# Householder tridiagonalisation of a four-site ring

My test matrix is a one-electron model of four dangling-bond orbitals at the corners of a square on a silicon surface. The orbitals are orthonormal, each has energy $\alpha$, and nearest neighbours couple through $\beta<0$. Square cyclobutadiene has the same matrix in Hückel theory. I number the sites around the ring and write

$$
H=\alpha I+\beta A,\qquad
A=\begin{pmatrix}0&1&0&1\\1&0&1&0\\0&1&0&1\\1&0&1&0\end{pmatrix}.
$$

An eigenvalue $\lambda$ of $A$ gives a level $E=\alpha+\beta\lambda$. Vectors are columns, $e_j$ is the $j$th unit vector, $\|\cdot\|$ is the Euclidean or spectral norm, and $\|\cdot\|_F$ is the Frobenius norm.

## Wrong attempt: reflecting straight to diagonal form

**This section is wrong, and so is its spectrum.**

I want to clear everything below the diagonal in column 1, so I take the whole column $a=(0,1,0,1)^T$, with $\|a\|=\sqrt2$, and set

$$
z=a+\sqrt2\,e_1=(\sqrt2,1,0,1)^T,\qquad z^Tz=4,\qquad S=I-\tfrac12zz^T .
$$

Since $z^Ta=2$, I get $Sa=a-z=-\sqrt2\,e_1$. The left factor has cleared the column. "By symmetry the right factor clears the row, so $SAS$ has $-\sqrt2$ in its corner and zeros beside it."

That leaves the trailing $3\times3$ block. I compute it from the rank-2 form $SAS=A-zw^T-wz^T$, with

$$
p=\tfrac12Az=\left(1,\tfrac1{\sqrt2},1,\tfrac1{\sqrt2}\right)^T,\qquad
w=p-\frac{z^Tp}{z^Tz}\,z=p-\tfrac{1}{\sqrt2}z=e_3 .
$$

In rows and columns 2 to 4, the update subtracts 1 from the entries (2,3), (3,4) and their mirror images. The block becomes zero, and I read off

$$
\lambda=\{-\sqrt2,\,0,\,0,\,0\}\qquad\text{(wrong)}.
$$

## The symptom

An orthogonal similarity preserves the trace and the trace of the square. For $A$ these are $\operatorname{tr}A=0$ and $\operatorname{tr}A^2=8$. My spectrum gives $-\sqrt2$ and $2$.

A second check fails too. The choice $z=a-\sqrt2\,e_1$ is an equally valid reflection vector. The same reasoning then gives $\{+\sqrt2,0,0,0\}$. A spectrum cannot depend on the sign I choose for a reflection.

## The faulty line

The faulty line is "by symmetry the right factor clears the row". Symmetry makes row 1 of $SAS$ equal to its column 1, but that column is

$$
(SAS)e_1=SA\,(Se_1),
$$

which differs from the column $SAe_1$ that I had cleared. Here $Se_1=-a/\sqrt2$, because $S$ exchanges $a/\sqrt2$ and $-e_1$. The right factor therefore mixes other columns into the first one. Using the full rank-2 update, I find

$$
SAS=\begin{pmatrix}0&1&-\sqrt2&1\\1&0&0&0\\-\sqrt2&0&0&0\\1&0&0&0\end{pmatrix}.
$$

The zeros have been refilled, and the corner is $0$, not $-\sqrt2$. The trailing block was right; the border was invented.

The obstacle is general. The requirement $SASe_1=\mu e_1$ is equivalent to $A(Se_1)=\mu(Se_1)$. A reflection can thus split off a diagonal entry in the first position if and only if its first column is already an eigenvector. In the ring, $Aa=(2,0,2,0)^T$ is not a multiple of $a$, so $S$ cannot do it.

## Mended derivation

### Leave the pivot row alone

I now ask for less: zeros below the subdiagonal. Let $A$ be real symmetric of order $n$. In the first step I partition it as

$$
A=\begin{pmatrix}a_{11}&x^T\\x&C\end{pmatrix},\qquad
Q_1=\begin{pmatrix}1&0\\0&P\end{pmatrix},\qquad
Q_1AQ_1=\begin{pmatrix}a_{11}&(Px)^T\\Px&PCP\end{pmatrix}.
$$

Because $Q_1e_1=e_1$, the right factor leaves the cleared column intact.

Let $\sigma=\|x\|$, and let $s$ be the sign of $x_1$, with $s=+1$ for $x_1=0$. If $x$ is already a multiple of the first unit vector, I take $P=I$. Otherwise

$$
v=x+s\sigma e_1,\qquad P=I-\tau vv^T,\qquad \tau=\frac{2}{v^Tv}.
$$

From $v^Tx=\sigma^2+\sigma|x_1|=\tfrac12v^Tv$ it follows that $Px=x-v=-s\sigma e_1$.

For the trailing block I expand $PCP$ with $p=\tau Cv$:

$$
PCP=C-vp^T-pv^T+\tau(v^Tp)\,vv^T .
$$

Sharing the last term equally between the two middle terms gives

$$
PCP=C-vw^T-wv^T,\qquad w=p-\frac{v^Tp}{v^Tv}\,v .
$$

I repeat this on the trailing block. At step $k$ the reflection acts on indices $k+1$ to $n$. The earlier columns hold zeros in those rows, so they stay unchanged. After at most $n-2$ reflections the matrix is tridiagonal.

### The ring by hand

For the ring, $x=(1,0,1)^T$ and $\sigma=\sqrt2$. Hence

$$
v=(1+\sqrt2,\,0,\,1)^T,\qquad v^Tv=4+2\sqrt2,\qquad \tau=\frac1{2+\sqrt2}.
$$

The trailing block and the vectors of the update are

$$
C=\begin{pmatrix}0&1&0\\1&0&1\\0&1&0\end{pmatrix},\qquad
Cv=(0,\,2+\sqrt2,\,0)^T,\qquad p=(0,1,0)^T .
$$

Since $v^Tp=0$, $w=p$. Subtracting $vw^T+wv^T$ changes the (1,2) entry of $C$ to $1-(1+\sqrt2)=-\sqrt2$ and the (2,3) entry to $1-1=0$. Together with $Px=-\sqrt2\,e_1$ this gives

$$
T=\begin{pmatrix}0&-\sqrt2&0&0\\-\sqrt2&0&-\sqrt2&0\\0&-\sqrt2&0&0\\0&0&0&0\end{pmatrix}.
$$

The second reflection is the identity, because the entry it should clear is already zero. The characteristic polynomial is

$$
\det(\lambda I-T)=\lambda^2(\lambda^2-4),\qquad \lambda=\{-2,\,0,\,0,\,2\}.
$$

The trace is $0$ and the sum of squares is $8$, as required. The reflection produced the tridiagonal matrix; the eigenvalues came from a separate step, the roots of its characteristic polynomial.

### Operation count

I count each addition or multiplication as one flop and store one triangle of the symmetric matrix. For a trailing block of order $m$:

- forming $p=\tau Cv$ costs $2m^2$ flops, including the scaling by $\tau$;
- updating $m(m+1)/2$ entries at four flops each costs $2m^2+2m$.

Summing over $m=2,\dots,n-1$ gives

$$
\sum_{m=2}^{n-1}(4m^2+2m)=\frac{n(n-1)(4n+1)}3-6 .
$$

The vectors $v$ and $w$ and the scalars add $O(m)$ per step, hence $O(n^2)$ in total. The leading cost is $4n^3/3$ flops for $T$ alone, without accumulating the product of the reflections.

The rank-2 form matters for this count. Two dense matrix products per step, at $2m^3$ flops each to leading order, would sum to a leading cost of $n^4$.

The dense products pull steadily away from the rank-2 form as the matrix grows: at $n=$ 100 they already cost 74 times as many flops. The rank-2 count itself soon merges with its leading term $4n^3/3$. The curves show the flops summed over all steps against the order $n$, with each dense product counted as $2m^3$ and the $O(n^2)$ work on vectors and scalars left out.

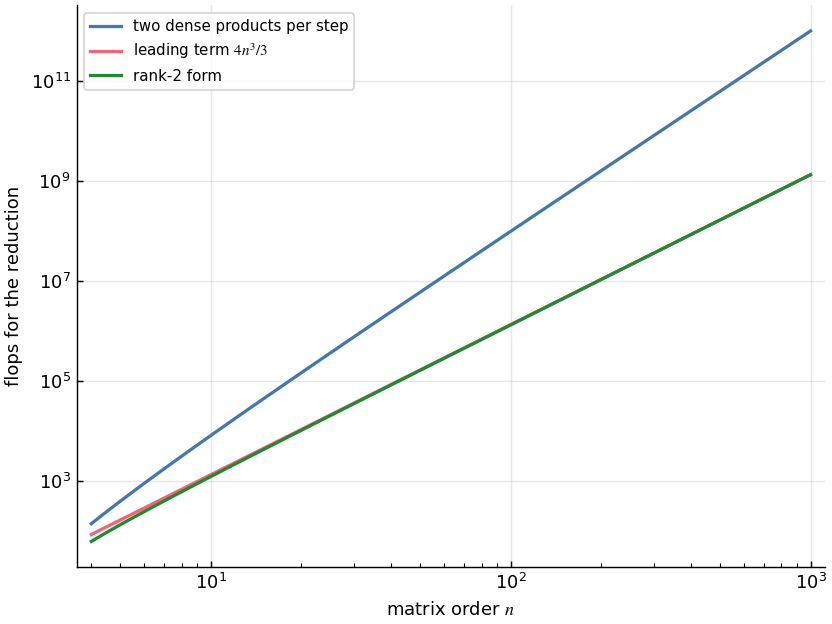

### Backward stability

I assume the standard model of floating-point arithmetic with unit roundoff $u$, no overflow or underflow, and $nu\ll1$. The sign $s$ makes $x_1$ and $s\sigma$ add without cancellation, so $v$ and $\tau$ are computed with relative errors bounded by a polynomial in $m$ times $u$.

The update does not amplify these errors. The vector $w$ is the projection of $p$ orthogonal to $v$, so

$$
\|v\|\,\|w\|\le\|v\|\,\|p\|\le\tau\|v\|^2\|C\|=2\|C\| .
$$

With the standard rounding bound for inner products, one computed step therefore satisfies

$$
\widehat A_{k+1}=Q_k\widehat A_kQ_k+F_k,\qquad
\|F_k\|_F\le c_nu\,\|\widehat A_k\|_F .
$$

Here $Q_k$ is the exactly orthogonal reflection defined by the stored column of $\widehat A_k$, $F_k$ is symmetric, and $c_n$ is bounded by a polynomial in $n$.

I move every $F_k$ back through the preceding reflections. With $Q=Q_1\cdots Q_{n-2}$, the computed tridiagonal matrix obeys

$$
\widehat T=Q^T(A+E)Q,\qquad \|E\|_F\le\sum_{k=1}^{n-2}\|F_k\|_F .
$$

Orthogonal factors preserve the Frobenius norm, so $\|\widehat A_k\|_F\le(1+c_nu)^{k-1}\|A\|_F$. The geometric sum gives

$$
\|E\|_F\le\left[(1+c_nu)^{n-2}-1\right]\|A\|_F .
$$

If $(n-2)c_nu\le1$, the bracket is at most $e^{(n-2)c_nu}-1\le2(n-2)c_nu$, by convexity of the exponential and $e-1<2$. With $\|A\|_F\le\sqrt n\,\|A\|$,

$$
\|E\|\le p(n)\,u\,\|A\|,\qquad p(n)=2(n-2)\sqrt n\,c_n .
$$

Both $A$ and $E$ are symmetric. Weyl's theorem, with eigenvalues in ascending order, then yields

$$
|\lambda_i(\widehat T)-\lambda_i(A)|\le p(n)\,u\,\|A\| .
$$

This is an absolute bound. For the two zero eigenvalues of the ring it supplies no relative bound. The error of the solver later applied to $\widehat T$ comes on top.

## Size of the error in the ring

I assume $\beta=$ −0.1 eV for the model and measure levels from $\alpha$.

| $\lambda$, correct | $\lambda$, wrong | $E-\alpha$, correct (eV) | $E-\alpha$, wrong (eV) |
|---|---|---|---|
| $-2$ | $-\sqrt2$ | 0.200 | 0.141 |
| $0$ | $0$ | 0 | 0 |
| $0$ | $0$ | 0 | 0 |
| $2$ | $0$ | −0.200 | 0 |

The largest level error is $2|\beta|$, or 0.200 eV: the slip loses the lowest level. With four non-interacting electrons, two per orbital, the correct total energy is $4\alpha+4\beta$, whereas the wrong spectrum gives $4\alpha$. The total is too high by 0.400 eV, which is the entire stabilisation relative to four uncoupled sites. The other sign of the reflection gives $4\alpha+2\sqrt2\,\beta$, which is still too high by 0.117 eV.

I can also express the slip as a backward error. Let $D=\operatorname{diag}(-\sqrt2,0,0,0)$ be the matrix I wrongly accepted. Then $D=S(A+E_{\rm slip})S$ with

$$
E_{\rm slip}=SDS-A,\qquad \|E_{\rm slip}\|=2\sqrt2=\sqrt2\,\|A\| .
$$

The perturbation is larger than the matrix itself. For comparison, I take $u=2^{-53}$ and an assumed $p(4)=$ 100. The bound on a level error from rounding in the correct reduction of $A$, scaled by $|\beta|$, is then 2.22 × 10⁻¹⁵ eV. The discrepancy of 0.200 eV comes from the invented zeros, not from roundoff.